\section*{Kleinman's theorem: the Dirac large component outside the core}

\subsection*{1. Premises and conventions}

Hartree atomic units: $\hbar=m_e=|q_e|=4\pi\varepsilon_0=1$, so $c=1/\alpha$. Lengths are in bohr, energies in hartree. A prime means $d/dr$.

\begin{itemize}
\item One electron moves in a local central mean-field potential $V(r)$.
\item Its bound-state energy $e<0$ excludes the rest energy, and $e>-2/\alpha^2$.
\item The quantum number $\kappa$ is $-(l+1)$ for $j=l+\tfrac12$ and $l$ for $j=l-\tfrac12$. Here $l$ belongs to the large component. In both cases $\kappa(\kappa+1)=l(l+1)$.
\item $P$ and $Q$ are $r$ times the large and small radial functions. They obey the radial Dirac equations
\end{itemize}
\begin{align}
P'+\frac{\kappa}{r}P&=\frac{2M}{\alpha}\,Q, \label{d1}\\
Q'-\frac{\kappa}{r}Q&=-\alpha\,(e-V)P, \label{d2}
\end{align}
with
\begin{equation}
M(r)=1+\frac{\alpha^2}{2}\,[e-V(r)]. \label{M}
\end{equation}

A core radius $r_c$ divides space. For $r\ge r_c$ assume:
\begin{itemize}
\item $V<0$, $V'>0$, $V''<0$, $V'''\ge0$, and $V\to0$ as $r\to\infty$;
\item $P$ has no node.
\end{itemize}
Since $V<0$ there,
\begin{equation}
M\ge M_\infty\equiv 1+\tfrac12\alpha^2e>0 ,\qquad r\ge r_c , \label{Minf}
\end{equation}
and division by $M$ is allowed. Nothing is assumed about the strength of $V$ inside $r_c$.

\subsection*{2. Eliminating the small component}

Work in $r\ge r_c$. Differentiate \eqref{d1}:
\begin{equation}
P''+\frac{\kappa}{r}P'-\frac{\kappa}{r^2}P=\frac{2M'}{\alpha}Q+\frac{2M}{\alpha}Q'. \label{s1}
\end{equation}
By \eqref{d1}, the first term on the right is
\begin{equation}
\frac{2M'}{\alpha}Q=\frac{M'}{M}\Big(P'+\frac{\kappa}{r}P\Big).
\end{equation}
By \eqref{d2} and then \eqref{d1}, the second is
\begin{equation}
\frac{2M}{\alpha}Q'=\frac{\kappa}{r}\Big(P'+\frac{\kappa}{r}P\Big)-2M(e-V)P .
\end{equation}
Insert both in \eqref{s1}. The terms $\kappa P'/r$ cancel, and the centrifugal terms add up to $\kappa(\kappa+1)=l(l+1)$:
\begin{equation}
P''=\Big[\frac{l(l+1)}{r^2}+2M(V-e)\Big]P+\frac{M'}{M}\Big(P'+\frac{\kappa}{r}P\Big). \label{P2}
\end{equation}
From \eqref{M}, $M'=-\alpha^2V'/2$ and $2M(V-e)=2(V-e)-\alpha^2(e-V)^2$. Hence
\begin{equation}
P''=\Big[\frac{l(l+1)}{r^2}+2(V-e)\Big]P-\alpha^2(e-V)^2P-\frac{\alpha^2V'}{2M}\Big(P'+\frac{\kappa}{r}P\Big). \label{K}
\end{equation}

The bracket is the radial Schr\"odinger equation. The other two terms are corrections:
\begin{itemize}
\item the first changes $2(V-e)$ by the relative amount $\alpha^2(e-V)/2$;
\item the second, measured against $P/r^2$, is $-\dfrac{\alpha^2rV'}{2M}\Big(\dfrac{rP'}{P}+\kappa\Big)$.
\end{itemize}
The first contains the local $V$, the second the local $V$ and $V'$, at $r\ge r_c$. The nuclear charge does not enter them separately.

\subsection*{3. Removing the first derivative}

The energy estimate below uses an equation without $P'$. Set $P=\sqrt M\,u$. Then
\begin{align}
P'&=\sqrt M\Big[u'+\frac{M'}{2M}u\Big],\\
P''&=\sqrt M\Big[u''+\frac{M'}{M}u'+\Big(\frac{M''}{2M}-\frac{M'^2}{4M^2}\Big)u\Big].
\end{align}
Insert in \eqref{P2} and divide by $\sqrt M$. The terms in $u'$ cancel:
\begin{equation}
u''=\Big[\frac{l(l+1)}{r^2}+2(V+W-e)\Big]u, \label{u}
\end{equation}
\begin{equation}
W=-\frac{\alpha^2}{2}(e-V)^2+\frac{\kappa M'}{2rM}-\frac{M''}{4M}+\frac{3M'^2}{8M^2}. \label{W}
\end{equation}
No term has been dropped. For given $e$ and $V$, the equation for $u$ differs from the Schr\"odinger equation only by the added potential $W$. With $M'=-\alpha^2V'/2$ and $M''=-\alpha^2V''/2$, its leading part is
\begin{equation}
W=\alpha^2\Big[-\frac{(e-V)^2}{2}-\frac{\kappa V'}{4r}+\frac{V''}{8}\Big]+O(\alpha^4), \label{W2}
\end{equation}
for fixed $e$ and $V$.

\subsection*{4. A nonrelativistic Hamiltonian with $lj$ potentials}

The Dirac solution hands over one number per channel at $r_c$, the logarithmic derivative
\begin{equation}
L_{lj}=\frac{u'(r_c)}{u(r_c)}=\frac{P'(r_c)}{P(r_c)}-\frac{M'(r_c)}{2M(r_c)} . \label{L}
\end{equation}
It follows from integrating \eqref{d1} and \eqref{d2} outward from the nucleus at energy $e$, without expansion in $Z\alpha$.

Choose the sign $u>0$ outside $r_c$, and continue $u$ inward by a nodeless function:
\begin{equation}
\varphi=\begin{cases} r^{l+1}e^{a+br^2}, & r<r_c,\\ u, & r\ge r_c,\end{cases}
\qquad b=\frac{1}{2r_c}\Big(L_{lj}-\frac{l+1}{r_c}\Big). \label{phi}
\end{equation}
The constant $a$ matches the value and $b$ matches the slope, since the inner logarithmic derivative is $(l+1)/r+2br$. A second differentiation gives, for $r<r_c$,
\begin{equation}
\frac{\varphi''}{\varphi}=\frac{l(l+1)}{r^2}+2(2l+3)b+4b^2r^2 .
\end{equation}
So $\varphi$ solves a Schr\"odinger equation at energy $e$ inside $r_c$ with the first line of
\begin{equation}
U_{lj}(r)=\begin{cases} e+(2l+3)b+2b^2r^2, & r<r_c,\\ V(r), & r\ge r_c.\end{cases} \label{U}
\end{equation}
The second line is a choice: outside $r_c$ the valence electron gets plain $V$, without $W$. The Hamiltonian is
\begin{equation}
h=-\tfrac12\nabla^2+\sum_{lj}U_{lj}(r)\,\Pi_{lj},
\end{equation}
where $\Pi_{lj}$ projects on the spin-angular functions of given $l$ and $j$. In channel $lj$ its eigenfunctions $v/r$ obey
\begin{equation}
v''=\Big[\frac{l(l+1)}{r^2}+2(U_{lj}-\epsilon)\Big]v . \label{v}
\end{equation}
The kinetic energy is nonrelativistic. Core relativity enters through $e$, $L_{lj}$ and $V$. Channels with equal $l$ and different $j$ have their own $e$ and $L_{lj}$, which carries spin--orbit coupling into $h$.

\subsection*{5. The eigenvalue error}

Let $v$ be the lowest bound state of \eqref{v}. By the Sturm oscillation theorem it has no node, so take $v>0$. Form the Wronskian of $\varphi$ and $v$. The centrifugal terms and the common potential cancel:
\begin{equation}
(\varphi v'-v\varphi')'=\begin{cases}2(e-\epsilon)\,\varphi v,& r<r_c,\\ 2(e-\epsilon-W)\,\varphi v,& r>r_c.\end{cases} \label{wr}
\end{equation}
Integrate from $0$ to $\infty$. The Wronskian vanishes at both ends: $\varphi$ and $v$ go as $r^{l+1}$ at the origin and decay at infinity. It is continuous at $r_c$, because both functions have continuous first derivatives. Therefore
\begin{equation}
e-\epsilon=\frac{\int_{r_c}^{\infty}W\varphi v\,dr}{\int_0^\infty \varphi v\,dr}. \label{shift}
\end{equation}
Since $\varphi v>0$, the right-hand side is at most the largest $|W|$ outside $r_c$ in magnitude.

Bound the terms of \eqref{W} one by one. Write $V_c$, $V_c'$, $V_c''$ for values at $r_c$.
\begin{itemize}
\item $e-V$ falls monotonically from $e-V_c$ to $e$. Its square is at most the larger of the two end values.
\item $V'$ and $1/r$ decrease with $r$, since $V''<0$. So $V'/r\le V_c'/r_c$ and $V'^2\le V_c'^2$.
\item $|V''|$ does not increase, since $V''<0$ and $V'''\ge0$.
\item $M\ge M_\infty$ by \eqref{Minf}.
\end{itemize}
With the triangle inequality,
\begin{equation}
\begin{aligned}
|e-\epsilon|\le B\equiv\alpha^2\Big\{&\tfrac12\max\big[e^2,(e-V_c)^2\big]+\frac{|\kappa|V_c'}{4r_cM_\infty}\\
&+\frac{|V_c''|}{8M_\infty}+\frac{3\alpha^2V_c'^2}{32M_\infty^2}\Big\}.
\end{aligned} \label{B}
\end{equation}

The bound state $v$ exists if $B<|e|$. With $\varphi$ as trial function the mean of $h$ is
\begin{equation}
\langle h\rangle=e-\frac{\int_{r_c}^\infty W\varphi^2dr}{\int_0^\infty\varphi^2dr}\le e+B<0 ,
\end{equation}
which lies below the continuum of $h$, whose threshold is $0$ because $V\to0$.

\textbf{Result.} Outside the core the large component obeys the Schr\"odinger equation up to the $\alpha^2$ terms of \eqref{K}. A nonrelativistic Hamiltonian with $lj$ potentials therefore reproduces the Dirac level from which each potential was built, with core relativity kept to all orders in $Z\alpha$. The error is bounded by $\alpha^2$ times valence quantities: squared energies and derivatives of $V$ at $r\ge r_c$. The proof covers one reference level per channel under the premises of section 1 and the condition $B<|e|$.

\subsection*{6. Check on a solvable case}

Take $V=-Z/r$ and $\kappa=-1$. With $\gamma=\sqrt{1-Z^2\alpha^2}$, the lowest Dirac state is
\begin{equation}
P=r^\gamma e^{-Zr},\qquad Q=-\frac{Z\alpha}{1+\gamma}P,\qquad e=\frac{\gamma-1}{\alpha^2}.
\end{equation}
Compare it with the Schr\"odinger state $v=re^{-Zr}$, $\epsilon=-Z^2/2$. Here $M=\tfrac12(1+\gamma)+\alpha^2Z/(2r)$. The logarithmic derivatives of $u=P/\sqrt M$ and $v$ agree where
\begin{equation}
\frac{1-\gamma}{r}=\frac{\alpha^2Z}{4r^2M}
\quad\Longrightarrow\quad r_0=\frac{2\gamma-1}{2Z},
\end{equation}
which is positive for $\gamma>\tfrac12$. The Wronskian vanishes at $r_0$ and at infinity. Integrating the second line of \eqref{wr} from $r_0$ gives
\begin{equation}
e-\epsilon=\frac{\int_{r_0}^\infty Wuv\,dr}{\int_{r_0}^\infty uv\,dr}. \label{chk}
\end{equation}
Evaluate the right side to order $\alpha^2$. Then $r_0\to1/(2Z)$ and $u\to v$. The last two terms of \eqref{W2} cancel, because $V'/(4r)=Z/(4r^3)$ and $V''/8=-Z/(4r^3)$. With $x=Zr$,
\begin{equation}
e-\epsilon\simeq-\frac{\alpha^2Z^4}{2}\,
\frac{\int_{1/2}^\infty(1-x/2)^2e^{-2x}dx}{\int_{1/2}^\infty x^2e^{-2x}dx}
=-\frac{\alpha^2Z^4}{2}\cdot\frac{5/32}{5/8}=-\frac{\alpha^2Z^4}{8}.
\end{equation}
Expanding $(\gamma-1)/\alpha^2+Z^2/2$ in $\alpha$ gives the same term. This confirms the sign and the factor of the $(e-V)^2$ term of $W$.

\subsection*{7. Numerical illustration: a gold-like 6s level}

Set $Z=79$, $\kappa=-1$ and $r_c=2.5$ bohr. The rest is a model. The 6s energy is assumed to be $e=-0.3$ hartree. Outside $r_c$ the potential is assumed to be
\begin{equation}
V(r)=-\frac{1+s\,e^{-(r-r_c)/d}}{r},
\end{equation}
with assumed $s=1$ and $d=0.5$ bohr. Inside $r_c$ it is assumed to place the 6s level at $e$ and the outermost node of $P$ below $r_c$; its detailed form does not enter $B$.

The derivatives of $1/r$ and of $e^{-r/d}$ alternate in sign. By the Leibniz rule so do those of their product, and $V$ meets the sign conditions of section 1. At $r_c$,
\begin{align}
V_c&=-\frac{1+s}{r_c}=-0.800, \\
V_c'&=\frac{1+s}{r_c^2}+\frac{s}{d\,r_c}=1.12,\\
V_c''&=-\frac{2(1+s)}{r_c^3}-\frac{2s}{d\,r_c^2}-\frac{s}{d^2r_c}=-2.50,
\end{align}
in atomic units. The first correction measure of section 2 and the magnitude of the prefactor of the second, both at $r_c$, are
\begin{itemize}
\item $\alpha^2(e-V_c)/2$: $13.3$ parts per million;
\item $\alpha^2r_cV_c'/[2M(r_c)]$: $74.6$ parts per million.
\end{itemize}
Deep in the core, at $r=1/Z$, the bare nuclear potential $-Z/r$ gives $\alpha^2(e+Z^2)/2=0.166$ for the first measure. That part is handled by the Dirac equation and enters $U_{lj}$ through $e$ and $L_{lj}$.

The bound \eqref{B} becomes
\begin{equation}
|e-\epsilon|\le 0.796\ \text{meV},
\end{equation}
which is $97.5$ parts per million of the assumed binding energy. In this model, the Schr\"odinger valence Hamiltonian with its $s_{1/2}$ potential thus returns the Dirac 6s energy to better than 1 meV.

The added potential $W(r)$ outside the core is compared with the limit $-B$, for the model with $\kappa=-1$, $e=-0.3$ hartree, $r_c=2.5$ bohr, $s=1$ and $d=0.5$ bohr. Over the plotted range $W$ is negative and comes closest to the limit at $r_c$, where it is $-0.471$ meV against $-B=-0.796$ meV. Farther out it is much weaker, so the bound is set by the region next to the core.

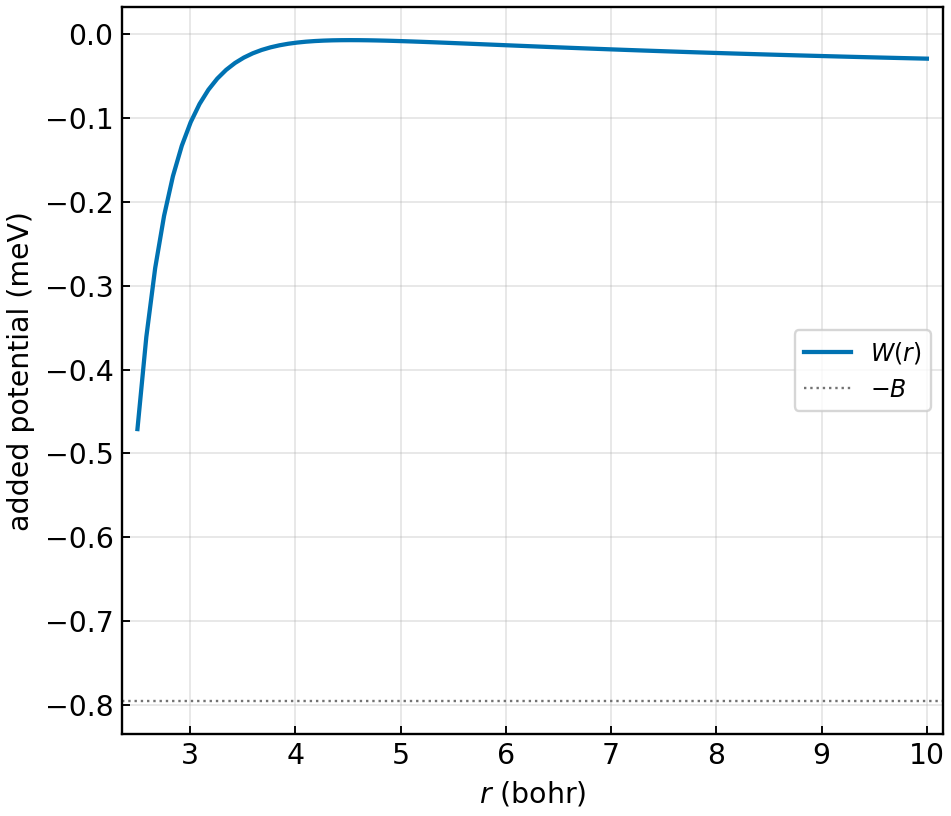

